Question: Can I get the Landau levels of a Weyl node from a cyclotron mass?

As an exercise before working on NbP, I want the quantum limit of a model Weyl node. I assume a velocity v = 3.0 × 10⁵ m/s and a Fermi energy E_F = 30 meV above the node. Can I define m* = E_F/v², put ω_c = eB/m* and use the ladder (n + ½)ħω_c? At what field is a single Landau level left at the Fermi energy, and what does that level look like?

Answer

No, that route gives a wrong spectrum. Below I follow it to its wrong answer, locate the faults and then solve the problem properly. Since v and E_F are assumed, all numbers belong to your model and not to NbP.

Take one isotropic node with

H = χv σ·Π,  Π = p + eA.

The Pauli matrices σ act on the two bands, χ = ±1 is the chirality, and the carrier charge is −e with e > 0. The field is uniform and points along +z, with B > 0 and A = (0, Bx, 0). Then p_z is conserved and

[Π_x, Π_y] = −iħeB.

The model has no interactions, disorder or separate Zeeman term. The temperature is zero and a reservoir holds E_F fixed. "Quantum limit" means that the level n = 0 is the single level crossing E_F. I use the abbreviations

p_F = E_F/v,  B* = E_F²/(2ħev²) = 7.60 T.

The wrong attempt

(W1) Define a mass from the Fermi momentum: m* = p_F/v = E_F/v², which is 0.0586 electron masses.

(W2) Treat this mass as a constant, so that all states share the cyclotron frequency ω_c = eB/m* = eBv²/E_F.

(W3) Quantise as for a particle of that mass: E_n = (n + ½)ħω_c + p_z²/(2m*), with n = 0, 1, 2, …

(W4) Set the bottom of level n equal to E_F. The level then empties at the field B_n = 2B*/(n + ½).

The wrong answer is that the quantum limit begins at 4B*/3 = 10.1 T, that the remaining level is a parabola with its bottom at ħω_c/2, and that this level too empties at 4B* = 30.4 T.

The symptom

The levels (W3) depend on E_F, but H does not contain E_F. Without interactions, the filling decides which levels are occupied and cannot move them.

The field dependence is wrong as well. Divide Π_x and Π_y by √(ħeB): their commutator becomes −i, with no parameter left. At p_z = 0 each eigenvalue of H is therefore a pure number times v√(ħeB). Quadrupling B must double the level spacings, whereas (W3) quadruples them.

A third check is Onsager's relation for large n. It gives the frequency of the oscillations in 1/B as S/(2πħe), where S is the extremal area of the Fermi surface in momentum space. With S = πp_F² the frequency is B*. In (W4) the values of 1/B_n are spaced by 1/(2B*), so the frequency is 2B*. The attempt contradicts the Fermi surface from which it started.

The faulty lines

The three symptoms come from (W2). A classical carrier with E = v|p| has the velocity u = v²p/E, where p is here the kinetic momentum. The Lorentz equation dp/dt = −e u × B then rotates p about the field at

ω(E) = eBv²/E.

The cyclotron mass is E/v². Line (W1) gives its value at the Fermi energy, but it falls to zero at the node, and (W2) uses the Fermi-level value all the way down.

Count the levels below E_F at p_z = 0 semiclassically, with local spacing ħω(E):

∫ dE/(ħω(E)) from 0 to E_F = E_F²/(2ħeBv²) = B*/B.

The frozen mass gives E_F/(ħω_c) = 2B*/B instead, which is the factor 2 in the oscillation frequency. Halving m* would repair this count, but it would double the spacing at E_F. No constant mass gets both right.

The offset ½ in (W3) is a second, independent fault. Up to an energy E the same count is E²/(2ħeBv²). Setting it equal to n + ½ gives E = v√((2n + 1)ħeB), which has no level at zero energy. In the spectrum (1) and (2) derived below, the count at p_z = 0 up to level n is n, and the level n = 0 lies at the node.

The mended derivation

Define

b = √(2ħeB),  a = (Π_x − iΠ_y)/b,  a† = (Π_x + iΠ_y)/b.

The commutator above gives [a, a†] = 2i[Π_x, Π_y]/b² = 1. There are thus oscillator states |n⟩ with a|n⟩ = √n |n−1⟩ and a†|n−1⟩ = √n |n⟩. Written row by row, the Hamiltonian is

H = χv [ [p_z, b a], [b a†, −p_z] ].

For n ≥ 1 the two spinors (|n−1⟩, 0) and (0, |n⟩) are mapped into each other's span. In this pair H is the matrix

χv [ [p_z, b√n], [b√n, −p_z] ].

Its trace is zero and its determinant is −v²(p_z² + nb²), so

E_n = ±v√(p_z² + 2nħeB),  n = 1, 2, 3, …  (1)

One basis state, (0, |0⟩), belongs to none of these pairs. Because a|0⟩ = 0, it is an eigenstate by itself:

E_0 = −χv p_z.  (2)

This is a single branch, with no ± in front. The pairs and this state span the whole space, so (1) and (2) are the complete spectrum. The group velocity of the branch is −χv: for χ = +1 the electrons move against the field, and for χ = −1 along it.

Reversing either the charge or the field reverses the sign of [Π_x, Π_y]. The two off-diagonal operators then exchange their raising and lowering roles, and the unpaired state moves to the upper component. For a charge q and a field component B_z of either sign,

E_0 = χ sgn(qB_z) v p_z.

The two-dimensional problem H = v(σ_xΠ_x + σ_yΠ_y) is the case p_z = 0, χ = +1. Letting the sign of n label the two signs in (1),

E_n = sgn(n) v√(2|n|ħeB),  n = 0, ±1, ±2, …

For charge −e and B > 0 its zero mode lies entirely on the lower spinor component, and it stays at zero energy as B changes.

Each level is degenerate in p_y. The oscillator is centred at x = −p_y/(eB), and in a sample of cross-section L_x L_y the values of p_y are spaced by 2πħ/L_y. Requiring the centre to lie inside the sample gives eB/(2πħ) states per unit area.

The size of the error

At p_z = 0 the positive levels obey E_(n+1)² − E_n² = 2ħeBv², and hence

E_(n+1) − E_n = ħeBv²/Ē,  Ē = (E_(n+1) + E_n)/2.

The spacing is ħω(E) taken at the mean energy of the two levels. Your ħω_c is therefore the right spacing for a pair of levels centred on E_F. For the lowest gap the mean energy is E_1/2, so

(wrong gap)/(true gap) = ħω_c/E_1 = E_1/(2E_F) = ½√(B/B*).

The values at p_z = 0, where the true E_0 is zero, are:

B (T) | wrong E_0 (meV) | wrong gap (meV) | true gap (meV) | ratio
2 | 1.97 | 3.95 | 15.4 | 0.257
9 | 8.89 | 17.8 | 32.7 | 0.544
40 | 39.5 | 79.0 | 68.8 | 1.15

The wrong gap is too small below 4B* and too large above it. At B = B* it is half the true gap.

By (1), the positive level n empties at B*/n. The quantum limit thus begins at B* = 7.60 T, and the attempt's 10.1 T is too high by one third. At 9 T the model is already in the quantum limit, while the attempt still has two levels crossing E_F.

In the plot of energy against p_z at B = 9 T and χ = +1, the only true level that crosses E_F = 30 meV is the straight chiral branch (2), and it crosses once. The positive level n = 1 of (1) has its bottom at 32.7 meV and is already empty; the negative levels of (1) are not drawn. The two lowest parabolas of (W3) start at 8.89 and 26.7 meV, so each of them crosses E_F twice.

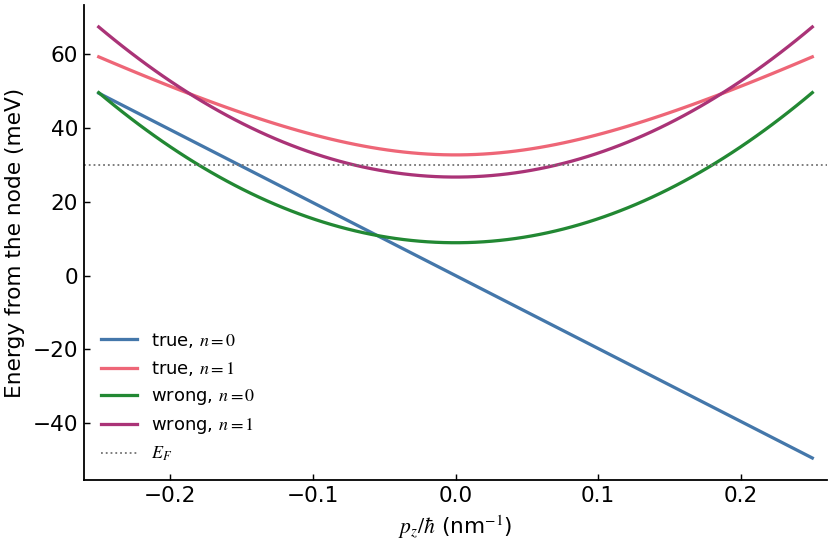

At high field the attempt loses the carriers altogether. The chiral branch (2) crosses E_F at any B, and its states between the node energy and E_F fill an interval of p_z of length E_F/v. With 1/(2πħ) states per unit length and unit momentum, their density per node is

N = [eB/(2πħ)] × [E_F/(2πħv)] = eBE_F/(4π²ħ²v).

At 40 T the attempt puts its lowest level at 39.5 meV, above E_F, and predicts no carriers. The correct spectrum has 2.34 × 10¹⁷ cm⁻³ per node in the chiral branch, all moving with the velocity −χv along z.